# Power-law correlations in a driven lattice gas: the steady-state assumption

A driven system that conserves its particles can have density correlations that decay as $r^{-d}$ in $d$ dimensions, even above its critical point. This result assumes a steady state, meaning that the drive has acted for an infinite time. If the drive has acted for a finite time $t$, the first correction in three dimensions is a uniform offset proportional to $t^{-3/2}$. We derive this offset and evaluate it for a model slurry of charged silica spheres in an electric field.

## Premises and conventions

A driven lattice gas consists of particles that hop between sites with a bias along one axis. We describe it at coarse scales by the deviation $\phi(\mathbf r,t)$ of the number density from its mean $n$. The subscripts $\parallel$ and $\perp$ denote directions along and across the drive. The premises are:

1. The system is three-dimensional, unbounded and statistically uniform.
2. Particles are conserved, so $\phi$ obeys a continuity equation.
3. The current is linear in $\phi$ and its gradient, with constant coefficients, and carries an additive Gaussian white noise $\boldsymbol\xi$.
4. The system is above criticality, which here means that both diffusion coefficients, $D_\parallel$ and $D_\perp$, are positive.
5. The system has reached its steady state.

Premise 5 is the one we will drop. The first four give the Langevin equation

$$
\partial_t\phi+v\,\partial_\parallel\phi=D_\parallel\,\partial_\parallel^2\phi+D_\perp\nabla_\perp^2\phi-\nabla\cdot\boldsymbol\xi ,
$$

where $v$ is the drift velocity. The noise has zero mean, is independent of the initial state, and has the covariance

$$
\langle\xi_i(\mathbf r,t)\,\xi_j(\mathbf r',t')\rangle=2N_i\,\delta_{ij}\,\delta(\mathbf r-\mathbf r')\,\delta(t-t').
$$

The strength $N_i$ equals $N_\parallel$ along the drive and $N_\perp$ in the two other directions. The equal-time correlation function $C$ and the structure factor $S$ are related by

$$
C(\mathbf r,t)=\langle\phi(\mathbf r,t)\,\phi(\mathbf 0,t)\rangle=\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}\,S(\mathbf k,t).
$$

With this convention $S$ is a number density, and independent particles have $S=n$.

## Where the assumption enters

Each Fourier mode of $\phi$ evolves independently, with the damping rate

$$
\Gamma(\mathbf k)=D_\parallel k_\parallel^2+D_\perp k_\perp^2 .
$$

The drift multiplies a mode by the phase $e^{-ivk_\parallel t}$, which cancels in an equal-time correlation. Damping removes variance and noise supplies it:

$$
\partial_tS=-2\Gamma S+2\left(N_\parallel k_\parallel^2+N_\perp k_\perp^2\right).
$$

The solution is

$$
S(\mathbf k,t)=S_\infty(\mathbf k)+\left[S(\mathbf k,0)-S_\infty(\mathbf k)\right]e^{-2\Gamma t},\tag{1}
$$

$$
S_\infty(\mathbf k)=\frac{N_\parallel k_\parallel^2+N_\perp k_\perp^2}{D_\parallel k_\parallel^2+D_\perp k_\perp^2}.\tag{2}
$$

**Premise 5 enters when the second term of Eq. (1) is discarded.** At any fixed nonzero $\mathbf k$, that term decays to zero. However, conservation makes $\Gamma$ vanish as $\mathbf k\to\mathbf 0$, so at every finite time there are long-wavelength modes that have not relaxed.

## The steady-state result

Define the noise-to-diffusion ratios and their difference,

$$
R_\parallel=\frac{N_\parallel}{D_\parallel},\qquad R_\perp=\frac{N_\perp}{D_\perp},\qquad \Delta=R_\parallel-R_\perp .
$$

Equation (2) tends to $R_\parallel$ when the origin is approached along the drive and to $R_\perp$ when it is approached across the drive. For $\Delta\ne0$ it is therefore discontinuous at $\mathbf k=\mathbf 0$.

To transform it to real space, rescale the drive axis so that diffusion becomes isotropic:

$$
\lambda=\sqrt{D_\parallel/D_\perp},\qquad \mathbf q=(\mathbf k_\perp,\lambda k_\parallel),\qquad \mathbf x=(\mathbf r_\perp,r_\parallel/\lambda).
$$

Then $\mathbf k\cdot\mathbf r=\mathbf q\cdot\mathbf x$, $d^3k=d^3q/\lambda$ and $\Gamma=D_\perp q^2$. Equation (2) becomes

$$
S_\infty=R_\perp+\Delta\,\frac{q_\parallel^2}{q^2}.
$$

Write $\rho=|\mathbf x|$ and $\cos\theta=x_\parallel/\rho$. The constant $R_\perp$ transforms into a delta function at the origin. The factor $1/q^2$ transforms into the Coulomb kernel $1/(4\pi\rho)$, and $q_\parallel^2$ becomes $-\partial^2/\partial x_\parallel^2$. For $\rho>0$,

$$
C_\infty=-\frac{\Delta}{\lambda}\,\frac{\partial^2}{\partial x_\parallel^2}\frac{1}{4\pi\rho}=-\frac{\Delta}{2\pi\lambda}\,\frac{P_2(\cos\theta)}{\rho^3},\tag{3}
$$

where $P_2(\cos\theta)=(3\cos^2\theta-1)/2$ is the second Legendre polynomial.

This is the $r^{-d}$ law for $d=3$, with an amplitude that is quadrupolar in the rescaled coordinates. For $\Delta>0$ the correlation is negative along the drive and positive across it. It changes sign on the cone $\cos^2\theta=1/3$.

## Dropping the assumption

Let the drive be switched on at $t=0$. We take the initial structure factor to be $S(\mathbf k,0)=R_\perp$. This is the equilibrium value if the undriven system is isotropic and the drive leaves the transverse coefficients unchanged. Introduce the diffusion length

$$
\ell=\sqrt{8D_\perp t},
$$

so that $2\Gamma t=q^2\ell^2/4$. Equation (1) now reads

$$
S(\mathbf k,t)=R_\perp+\Delta\,q_\parallel^2\,\frac{1-e^{-q^2\ell^2/4}}{q^2}.\tag{4}
$$

For $q\ell\ll1$ the second term reduces to $\Delta\,q_\parallel^2\ell^2/4$, which vanishes at the origin from every direction. Thus $S$ is continuous at any finite time. The discontinuity arises when the limit $t\to\infty$ is taken before the limit $\mathbf k\to\mathbf 0$.

The fraction in Eq. (4) is an integral over Gaussians:

$$
\frac{1-e^{-q^2\ell^2/4}}{q^2}=\int_0^{\ell^2/4}e^{-q^2s}\,ds .
$$

Transforming each Gaussian gives the kernel that replaces $1/(4\pi\rho)$:

$$
G(\rho)=\int_0^{\ell^2/4}\frac{e^{-\rho^2/4s}}{(4\pi s)^{3/2}}\,ds=\frac{\operatorname{erfc}u}{4\pi\rho},\qquad u=\frac{\rho}{\ell}.
$$

Here erfc is the complementary error function, and the integral follows from the substitution $y=\rho/(2\sqrt s)$. For $\rho>0$ the correlation function is $C=-(\Delta/\lambda)\,\partial^2G/\partial x_\parallel^2$.

For a function of $\rho$, with primes denoting derivatives,

$$
\frac{\partial^2G}{\partial x_\parallel^2}=\frac13\left(G''+\frac{2G'}{\rho}\right)+\frac23\left(G''-\frac{G'}{\rho}\right)P_2(\cos\theta).
$$

The two derivatives are

$$
G'=-\frac{1}{4\pi\rho^2}\left[\operatorname{erfc}u+\frac{2u}{\sqrt\pi}\,e^{-u^2}\right],
$$

$$
G''=\frac{1}{2\pi\rho^3}\left[\operatorname{erfc}u+\frac{2(u+u^3)}{\sqrt\pi}\,e^{-u^2}\right].
$$

Collecting terms gives the correlation function at finite time:

$$
C(\mathbf r,t)=-\frac{\Delta}{2\pi\lambda\rho^3}\left[Q(u)\,P_2(\cos\theta)+H(u)\right],\tag{5}
$$

$$
Q(u)=\operatorname{erfc}u+\frac{2}{\sqrt\pi}\left(u+\frac{2u^3}{3}\right)e^{-u^2},\qquad H(u)=\frac{2u^3}{3\sqrt\pi}\,e^{-u^2}.
$$

At $u=0$ we have $Q=1$ and $H=0$, which recovers Eq. (3). For $u\gg1$ both functions fall as a power of $u$ times $e^{-u^2}$. The power law therefore occupies the region $\rho\ll\ell$, whose radius grows as $\sqrt t$.

## The first correction

For small $u$ the two functions expand as

$$
Q=1-\frac{8u^5}{15\sqrt\pi}+O(u^7),\qquad H=\frac{2u^3}{3\sqrt\pi}+O(u^5).
$$

The leading change comes from $H$, and its factor $u^3$ cancels the $\rho^{-3}$ in Eq. (5). At fixed separation and long times,

$$
C=C_\infty+C_1+O(t^{-5/2}),\qquad \boxed{C_1=-\frac{\Delta}{3\pi^{3/2}\lambda\,(8D_\perp t)^{3/2}}}\tag{6}
$$

The first correction is independent of distance and direction, and its sign is opposite to that of $\Delta$.

### Its origin in particle conservation

Equation (4) gives $S(\mathbf 0,t)=R_\perp$ at all times, so the volume integral of $C$ cannot change. We evaluate that integral over shells of constant $\rho$, on which the $P_2$ term averages to zero.

The Coulomb kernel obeys $\nabla_x^2(1/4\pi\rho)=-\delta(\mathbf x)$, and one third of this delta function belongs to the second derivative along the drive. The contact term of $C$ therefore changes from $R_\perp\delta(\mathbf r)$ to $(R_\perp+\Delta/3)\,\delta(\mathbf r)$ when the drive acts. The $H$ term supplies the opposite weight:

$$
-\int\frac{\Delta\,H(u)}{2\pi\lambda\rho^3}\,d^3r=-2\Delta\int_0^\infty\frac{H(u)}{u}\,du=-\frac{\Delta}{3}.
$$

This weight is spread over a Gaussian cloud of effective volume $\pi^{3/2}\lambda\ell^3$. Weight divided by volume is $C_1$. The offset is thus the central value of the cloud that keeps the volume integral of $C$ fixed.

### Its relative size

Across the drive $P_2=-1/2$ and $u=r/\ell$. The ratio $F_\perp=C/C_\infty$ is

$$
F_\perp=Q-2H=\operatorname{erfc}u+\frac{2u}{\sqrt\pi}\,e^{-u^2}=1-\frac{4u^3}{3\sqrt\pi}+O(u^5).\tag{7}
$$

Along the drive $P_2=1$ and $u=r/(\lambda\ell)$. The corresponding ratio is

$$
F_\parallel=Q+H=\operatorname{erfc}u+\frac{2(u+u^3)}{\sqrt\pi}\,e^{-u^2}=1+\frac{2u^3}{3\sqrt\pi}+O(u^5).\tag{8}
$$

Neither ratio contains $\Delta$. Their derivatives are

$$
\frac{dF_\perp}{du}=-\frac{4u^2}{\sqrt\pi}\,e^{-u^2},\qquad \frac{dF_\parallel}{du}=\frac{2u^2(1-2u^2)}{\sqrt\pi}\,e^{-u^2}.
$$

As time passes, $u$ decreases. The transverse correlation therefore grows monotonically toward its steady value. The longitudinal correlation overshoots its steady magnitude, by 4.3 % at $u=1/\sqrt2$, and then relaxes back.

The ratio $C/C_\infty$ is plotted against $u$ for both directions, from the closed forms in Eqs. (7) and (8) and from their expansions through $u^3$; at a fixed separation, time runs from right to left. The first-order curves follow the full ones at small $u$, but as $u$ approaches 1 they overstate the shortfall across the drive and miss the maximum along it.

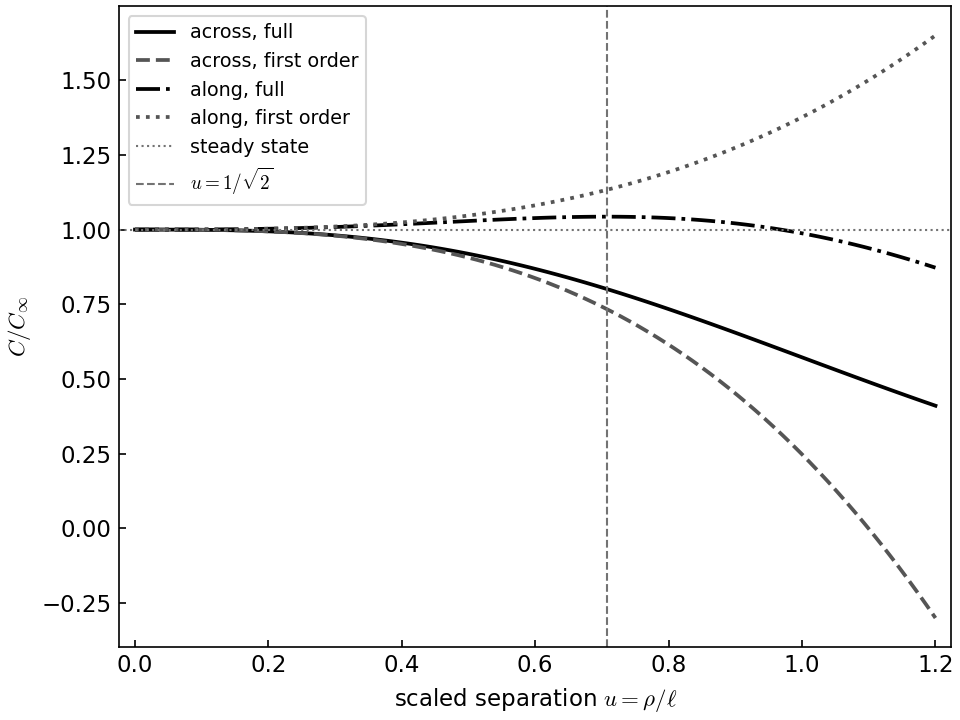

The transverse derivative also bounds the remainder. Integrating it with $1-u^2\le e^{-u^2}\le1$ gives

$$
\frac{4u^3}{3\sqrt\pi}\left(1-\frac{3u^2}{5}\right)\le1-F_\perp\le\frac{4u^3}{3\sqrt\pi}.\tag{9}
$$

The first correction is an upper bound on the transverse shortfall, and it exceeds the shortfall by at most a fraction $3u^2/5$ of itself. To keep the shortfall below a tolerance $\varepsilon$ at distance $r$, it is sufficient to wait for

$$
t_\varepsilon=\frac{r^2}{8D_\perp}\left(\frac{4}{3\sqrt\pi\,\varepsilon}\right)^{2/3}.\tag{10}
$$

## Size of the correction in a model silica slurry

### Transport coefficients

Consider charged spheres of radius $a$ at volume fraction $f$ in a liquid of viscosity $\eta$ and temperature $T$. The number density and the Stokes–Einstein diffusivity for a no-slip surface are

$$
n=\frac{3f}{4\pi a^3},\qquad D_0=\frac{k_BT}{6\pi\eta a}.
$$

The model has two further ingredients, both assumed.

**Repulsion.** The interaction between spheres is a local mean-field energy $wc$ per sphere, where $c=n+\phi$ is the local density and $w>0$ represents screened electrostatic repulsion. Its dimensionless strength is $g=nw/(k_BT)$.

**Fluctuating drift.** A uniform field $E$ produces the mean drift speed $v=\mu_eE$, where $\mu_e$ is the magnitude of the electrophoretic mobility. The mobility of each sphere fluctuates independently, with relative standard deviation $\sigma$ and an exponential correlation of decay time $\tau$. We represent this by white noise with the same time integral, which adds a diffusivity along the field:

$$
D_E=\int_0^\infty(\sigma v)^2e^{-t'/\tau}\,dt'=(\sigma v)^2\tau .
$$

With $\mathbf e$ the unit vector along the drift, the current without its noise is

$$
\mathbf j=cv\,\mathbf e-D_0\nabla c-D_E\,\mathbf e\,\partial_\parallel c-\frac{D_0\,w}{k_BT}\,c\,\nabla c .
$$

Independent random steps give a noise strength equal to $n$ times the single-particle diffusivity in each direction. Linearizing the current about $c=n$ then yields

$$
D_\perp=D_0(1+g),\qquad D_\parallel=D_\perp+D_E,
$$

$$
N_\perp=nD_0,\qquad N_\parallel=n(D_0+D_E).
$$

At zero field the structure factor is $n/(1+g)=R_\perp$, which is the initial condition used in Eq. (4). With the field on,

$$
\Delta=\frac{n\,g\,D_E}{(1+g)\,D_\parallel}.
$$

The power law in this model requires both the interaction and the fluctuating drift, since $\Delta$ vanishes if either $g$ or $D_E$ does.

### Numbers

The operating conditions are a temperature of 300 K and a field of 200 V/cm applied for 1 s. The following parameters are assumed, so the results describe the model and are not properties of a real slurry.

| Assumed parameter | Value |
|---|---|
| Radius $a$ | 50 nm |
| Volume fraction $f$ | 0.02 |
| Viscosity $\eta$ | 0.001 Pa s |
| Repulsion strength $g$ | 1 |
| Mobility $\mu_e$ | 3 × 10⁻⁸ m²/(V s) |
| Relative mobility fluctuation $\sigma$ | 0.1 |
| Correlation time $\tau$ | 1 ms |

These inputs give a density of 38.2 µm⁻³ and a drift speed of 600 µm/s. The diffusivities are $D_0$ = 4.39 µm²/s, $D_E$ = 3.60 µm²/s, $D_\perp$ = 8.79 µm²/s and $D_\parallel$ = 12.4 µm²/s. Hence $\lambda$ = 1.19 and $\Delta/n$ = 0.145.

At the end of the field pulse the diffusion length is $\ell$ = 8.39 µm. Equation (6) gives the normalized offset $C_1/n^2$ = −3.25 × 10⁻⁷. For comparison, Eq. (3) gives $C_\infty/n^2$ = 2.04 × 10⁻⁶ at a separation of 5 µm across the drive.

The table lists the relative correction $C/C_\infty-1$ in percent. The first-order columns use the $u^3$ terms of Eqs. (7) and (8), and the full columns use their closed forms.

| $r$ (µm) | Across, first order | Across, full | Along, first order | Along, full |
|---|---|---|---|---|
| 1 | −0.128 | −0.126 | 0.0381 | 0.0374 |
| 2 | −1.02 | −0.987 | 0.305 | 0.283 |
| 5 | −15.9 | −12.9 | 4.76 | 2.90 |
| 10 | −128 | −58.4 | 38.1 | −1.43 |

At 2 µm the steady-state formula overstates the transverse correlation by about one percent, and the first correction accounts for more than nine tenths of the difference. At 10 µm the separation exceeds $\ell$, and the transverse correlation has reached less than half of its steady value. The first-order term there is more than twice the full correction, so Eq. (5) is needed in place of Eq. (6).

For a tolerance of 1 %, Eq. (10) gives a sufficient waiting time of 1.01 s at 2 µm and 25.3 s at 10 µm. During the longer of these times the spheres drift 15.2 mm. Because $D_\perp$ does not contain the field, changing $E$ alters the amplitude of the power law but leaves the transverse waiting time unchanged. At fixed $g$, temperature and tolerance, that time scales as $\eta\,a\,r^2$.